# Working notes: modulus and expansion of a polysilicon free-free beam from its frequency drift

## What I have

I treat a beam of polysilicon vibrating in its fundamental free-free flexural mode. The readings below were made up for this exercise and are rounded as data would be. From them I want three properties of the film: its Young's modulus, the temperature coefficient of that modulus, and its linear expansion coefficient. A second-order modulus coefficient comes along with them.

The thermometer defines $\vartheta = T_{\rm ind}-T_0$, with $T_{\rm ind}$ the indicated temperature and $T_0=$ 300 K. I write ppm for µm/m. The elongation $d$ is the change in beam length divided by a fixed reference length. It was read in a separate run with the same thermometer.

| $\vartheta$ (K) | frequency $f$ (Hz) | elongation $d$ (ppm) |
|---:|---:|---:|
| −60 | 1715150 | −158 |
| −40 | 1714243 | −101 |
| −20 | 1713318 | −50 |
| 0 | 1712346 | −3 |
| 20 | 1711354 | 56 |
| 40 | 1710319 | 102 |
| 60 | 1709247 | 157 |

The standard uncertainties, also set for the exercise, are:

- each frequency: $\sigma_f=$ 4 Hz, and each elongation: $\sigma_d=$ 3 ppm, rounding included, all errors independent;
- thermometer gain: 0.3 %, common to every reading;
- thermometer offset: 0.5 K, common to every reading and independent of the gain error;
- length at $\vartheta=0$: $L_0=$ 100.0 µm with uncertainty 0.1 µm;
- thickness in the direction of vibration at $\vartheta=0$: $t_0=$ 2.00 µm with uncertainty 0.01 µm.

The errors of length and thickness are independent of each other and of the rest. The density at $\vartheta=0$ was not measured. I use an assumed value, $\rho_0=$ 2300 kg/m³, and keep track of which results depend on it.

## The forward model

My premises are a homogeneous, elastically isotropic beam, free of stress, expanding equally in all directions. The supports add neither stiffness nor mass, the mass stays constant, and Poisson's ratio does not change with temperature. Damping and electrical forces are left out of the model.

**Frequency at one temperature.** For a slender beam I use Euler–Bernoulli theory, with $w$ the deflection, $A$ the cross-section and $I$ its second moment:

$$EI\,w''''=\rho A\omega^2 w .$$

With $k=\lambda/L$ and $k^4=\rho A\omega^2/(EI)$, the solutions that meet $w''=w'''=0$ at $x=0$ are

$$w=C_1(\cos kx+\cosh kx)+C_2(\sin kx+\sinh kx).$$

The same two conditions at $x=L$ give a homogeneous pair of equations for $C_1$ and $C_2$. After division by powers of $k$, its determinant is $2-2\cos\lambda\cosh\lambda$, so a nonzero solution requires

$$\cos\lambda\cosh\lambda=1 .$$

The first positive root is $\lambda=$ 4.73004. For a rectangular section $I/A=t^2/12$, and therefore

$$f=\frac{\lambda^2}{2\pi}\frac{t}{L^2}\sqrt{\frac{E}{12\rho}} .$$

**Frequency as temperature changes.** Let $s=L/L_0$. Free isotropic expansion gives $t=t_0s$, and constant mass gives $\rho=\rho_0s^{-3}$. Hence

$$f\propto \frac{s}{s^2}\sqrt{E\,s^3}=\sqrt{E\,s}.$$

The dimensions $t/L^2$ contribute $s^{-1}$ and the density contributes $s^{3/2}$. What remains is $s^{1/2}$.

I checked whether this scaling needs the slender-beam theory. It doesn't. In linear elasticity, $\omega^2$ is a stationary value of

$$\frac{\int \epsilon:C:\epsilon\,dV}{\int\rho\,|u|^2dV},$$

where $u$ is the displacement, $\epsilon$ the strain and $C$ the stiffness tensor. If I stretch a displacement field along with the body, keeping its amplitude, the strains scale as $s^{-1}$ and the volume as $s^3$. At constant Poisson's ratio $C$ is proportional to $E$, so the numerator scales as $Es$. The denominator keeps its value because each mass element does. Every $\omega^2$ therefore scales as $Es$, whatever the slenderness. The temperature coefficients below rest on this scaling, while the absolute modulus rests on the slender-beam formula.

**Parameters.** Over the range of the data I take

$$\ln\frac{E}{E_0}=\tau_E\vartheta+\beta\vartheta^2,\qquad \ln s=\alpha\vartheta .$$

Here $\tau_E$ is the logarithmic derivative of $E$ at $\vartheta=0$, which is the coefficient TCE, and $\alpha$ is constant. Taking the logarithm of $f\propto\sqrt{Es}$ gives

$$\ln\frac{f}{f_0}=\tau_f\vartheta+\frac{\beta}{2}\vartheta^2,\qquad \boxed{\tau_f=\frac{\tau_E+\alpha}{2}} .$$

The coefficient $\tau_f$ is the fractional frequency coefficient TCF at $\vartheta=0$.

## Which parameters can the frequencies fix?

If I add any amount to $\alpha$ and subtract the same amount from $\tau_E$, no frequency ratio changes. The frequency column therefore fixes the sum $\tau_E+\alpha$ and the curvature $\beta$, but it cannot separate the two terms of the sum. The elongation column supplies $\alpha$, and then

$$\tau_E=2\tau_f-\alpha .$$

The absolute modulus needs the dimensions and the density as well. Solving the frequency formula for it gives

$$E_0=12\rho_0\left(\frac{2\pi f_0L_0^2}{\lambda^2t_0}\right)^2 .$$

## Fitting the frequencies

I set $x_i=\ln(f_i/f_{\rm ref})$, with $f_{\rm ref}=$ 1712346 Hz. Although this number equals the middle reading, I use it as a fixed unit. A different choice would shift all $x_i$ equally and be absorbed by the constant of the fit

$$x_i=p_0+\tau_f\vartheta_i+\gamma\vartheta_i^2,\qquad \gamma=\beta/2 .$$

To first order, the error of $x_i$ is the error of $f_i$ divided by $f_i$. The readings differ from $f_{\rm ref}$ by at most 0.181 %, and I give all points the common uncertainty $r=\sigma_f/f_{\rm ref}=$ 2.34 ppm.

The temperatures are symmetric about zero, so the sums of $\vartheta_i$ and $\vartheta_i^3$ vanish. With $S_2=\sum\vartheta_i^2$, $S_4=\sum\vartheta_i^4$ and $D=7S_4-S_2^2$, the normal equations give

$$\tau_f=\frac{\sum\vartheta_ix_i}{S_2},\qquad
\gamma=\frac{7\sum\vartheta_i^2x_i-S_2\sum x_i}{D},$$

$$p_0=\frac{S_4\sum x_i-S_2\sum\vartheta_i^2x_i}{D}.$$

Each estimate is linear in the $x_i$. Summing the squared weights gives the random uncertainties

$$u(\tau_f)=\frac{r}{\sqrt{S_2}},\qquad u(\gamma)=r\sqrt{\frac7D},\qquad u(p_0)=r\sqrt{\frac{S_4}{D}} .$$

The slope is uncorrelated with the other two coefficients, again by symmetry. The numbers are:

- $\tau_f=$ -28.702 ppm/K, with random uncertainty 0.022 ppm/K;
- $\gamma=$ -0.02501 ppm/K², with random uncertainty 0.00064 ppm/K².

**Does the curvature belong in the fit?** Let $\chi^2$ be the sum of squared residuals divided by $r^2$. For the quadratic fit, $\chi_f^2=$ 5.32 with four degrees of freedom. Dropping the quadratic term and refitting the line raises $\chi^2$ by

$$\Delta\chi^2=\left(\frac{\gamma}{u(\gamma)}\right)^2,$$

which is 1540. This follows because the part of $\vartheta^2$ orthogonal to the constant is $\vartheta^2-S_2/7$, whose squared norm is $D/7$. I keep the curvature.

The quadratic fit arches above the best straight line in the middle of the range and drops below it at both ends, and the readings follow the arch. Plotted against $\vartheta$ is $\ln(f/f_{\rm ref})$ after subtraction of that line. From the middle to either outermost reading the fitted arch falls by 90.0 ppm, while the uncertainty of one reading is only 2.34 ppm.

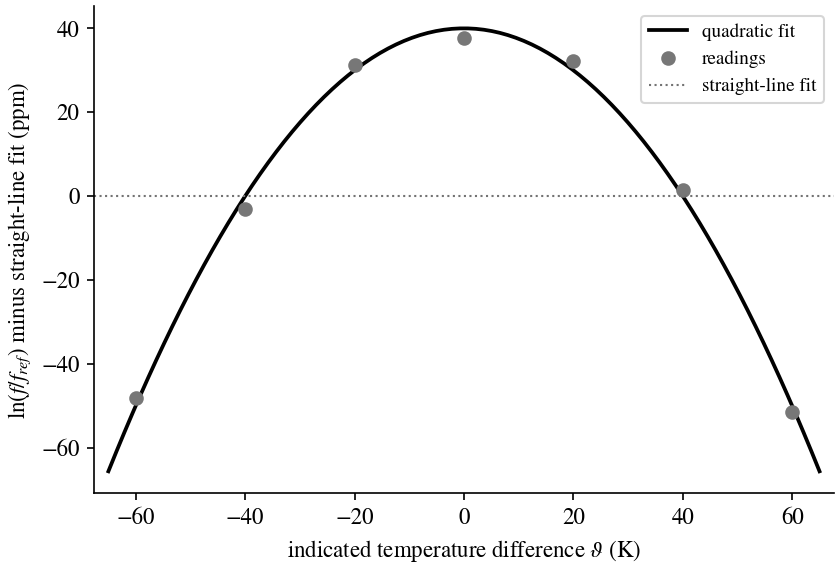

## Fitting the elongations

The logarithm of the length is $y_i=\ln(1+d_i)$ up to a constant. I fit $y_i=q_0+\alpha\vartheta_i$, and by the same symmetry

$$\alpha=\frac{\sum\vartheta_iy_i}{S_2},\qquad u(\alpha)=\frac{\sigma_d}{\sqrt{S_2}} .$$

Here I have replaced the factor $1/(1+d_i)$ in the error of $y_i$ by one, its value at leading order in $d_i$. The result is

$\alpha=$ 2.602 ppm/K, with random uncertainty 0.028 ppm/K.

The residuals, divided by $\sigma_d$, give $\chi_d^2=$ 5.08 with five degrees of freedom. For Gaussian errors of the stated size, $\chi^2$ with $\nu$ degrees of freedom has mean $\nu$ and standard deviation $\sqrt{2\nu}$. Both fits lie within one such standard deviation of the mean, so the residuals give me no reason to alter $\sigma_f$ or $\sigma_d$.

## The modulus coefficient

I now combine the slopes. Twice the frequency slope is -57.40 ppm/K. Subtracting the expansion gives $\tau_E=$ -60.01 ppm/K. The curvature gives $\beta=2\gamma=$ -0.0500 ppm/K².

The minus sign in $2\tau_f-\alpha$ depends on the density. If I let the dimensions expand but hold the density fixed, I get $f\propto\sqrt E/s$. I would then infer $2\tau_f+2\alpha$ for the modulus coefficient. That differs from the correct result by $3\alpha$, here 7.81 ppm/K. The uncertainty budget below shows how large this mistake is compared with the errors in the data.

## Carrying the thermometer errors through

The random errors are handled by the fits. The thermometer errors need separate treatment because they act on both columns together. Let the true temperature difference from $T_0$ be

$$\vartheta'=\eta+(1+\delta)\vartheta,$$

with $\eta$ the offset error and $\delta$ the gain error. Their standard uncertainties are $u_\eta$ and $u_\delta$. Primes mark the coefficients with respect to $\vartheta'$, taken at the true temperature $T_0$. Inserting $\vartheta'$ into the model and collecting powers of $\vartheta$ gives

$$\tau_f=(1+\delta)(\tau_f'+\beta'\eta),\qquad \beta=(1+\delta)^2\beta',\qquad \alpha=(1+\delta)\alpha' .$$

Solving for the true modulus coefficient,

$$\tau_E'=2\tau_f'-\alpha'=\frac{\tau_E}{1+\delta}-\frac{2\beta\eta}{(1+\delta)^2} .$$

To first order the correction to $\tau_E$ is $-\tau_E\delta-2\beta\eta$. The gain error multiplies the complete $\tau_E$, because it stretches the temperature axis of both data sets equally. Treating it as two independent errors, one for each slope, would replace $\tau_E^2$ by $4\tau_f^2+\alpha^2$ in the variance. With $\tau_f<0$ and $\alpha>0$, that would be too small, since $\tau_E^2=4\tau_f^2+\alpha^2-4\tau_f\alpha$.

The full variance is

$$u^2(\tau_E)=4u^2(\tau_f)+u^2(\alpha)+\tau_E^2u_\delta^2+4\beta^2u_\eta^2 ,$$

where $u(\tau_f)$ and $u(\alpha)$ are the random parts found above.

| source | contribution to $u(\tau_E)$ (ppm/K) |
|---|---:|
| frequency readings | 0.044 |
| elongation readings | 0.028 |
| thermometer gain | 0.180 |
| thermometer offset | 0.050 |
| combined in quadrature | 0.194 |

The gain contributes more variance than the other three sources together. More readings with the same thermometer would shrink the first two contributions, but the thermometer alone leaves an uncertainty of 0.187 ppm/K. The fixed-density mistake considered earlier would shift the answer by 40.2 combined standard uncertainties.

For the curvature, the offset drops out and the gain enters squared, so its first-order effect is doubled:

$$u^2(\beta)=4u^2(\gamma)+4\beta^2u_\delta^2 .$$

This gives $u(\beta)=$ 0.0013 ppm/K².

## The absolute modulus

I define $E_0$ as the modulus in the state where the thermometer indicates $T_0$. The dimensions refer to that same state, so neither thermometer error enters. The fitted frequency is $f_0=f_{\rm ref}e^{p_0}$. With the assumed density, the model gives

$E_0=$ 159.6 GPa.

Taking the logarithm of the formula for $E_0$ and differentiating at fixed density gives

$$\left(\frac{u(E_0)}{E_0}\right)^2=4u^2(p_0)+16\left(\frac{u(L_0)}{L_0}\right)^2+4\left(\frac{u(t_0)}{t_0}\right)^2 .$$

The length contributes 0.400 %, the thickness 1 %, and the frequency fit 2.70 × 10⁻⁴ %. Together they give $u(E_0)=$ 1.72 GPa. This uncertainty is conditional on $\rho_0$: since $E_0\propto\rho_0$, a fractional change in the assumed density changes $E_0$ by the same fraction.

The temperature coefficients contain neither $\rho_0$ nor $L_0$ nor $t_0$. Constant factors in $f$ disappear from the slope of $\ln f$, and the elongations were supplied as ratios. An error in thickness therefore moves $E_0$ but leaves $\tau_E$ where it is.

## Using the two modulus coefficients together

Suppose I want the modulus change between the true temperature $T_0$ and a true temperature higher by $\Theta=$ 50 K:

$$g=\ln\frac{E(T_0+\Theta)}{E(T_0)}=\tau_E\Theta+\beta\Theta^2 .$$

The errors of $\tau_E$ and $\beta$ share the gain error. Their first-order shifts from it are $-\tau_E\delta$ and $-2\beta\delta$, so

$$\operatorname{cov}(\tau_E,\beta)=2\tau_E\beta u_\delta^2 .$$

The random errors add no covariance, because the fitted slope and curvature are uncorrelated and the elongation run is independent. The variance of the prediction is therefore

$$u^2(g)=\Theta^2u^2(\tau_E)+\Theta^4u^2(\beta)+2\Theta^3\operatorname{cov}(\tau_E,\beta).$$

I find $g=$ −3125 ppm with uncertainty 10.9 ppm. Both coefficients are negative, so their covariance is positive, and leaving it out would understate the uncertainty for this upward step.

## Inferred parameters

| parameter | estimate | standard uncertainty |
|---|---:|---:|
| $E_0$ (GPa), for the assumed density | 159.6 | 1.7 |
| $\tau_E$ (ppm/K) | -60.01 | 0.19 |
| $\beta$ (ppm/K²) | -0.0500 | 0.0013 |
| $\alpha$ (ppm/K) | 2.602 | 0.029 |

The uncertainty of $\alpha$ in this table includes the gain term $\alpha u_\delta$, added in quadrature to the random part. The offset does not contribute, because $\alpha$ is constant in the model.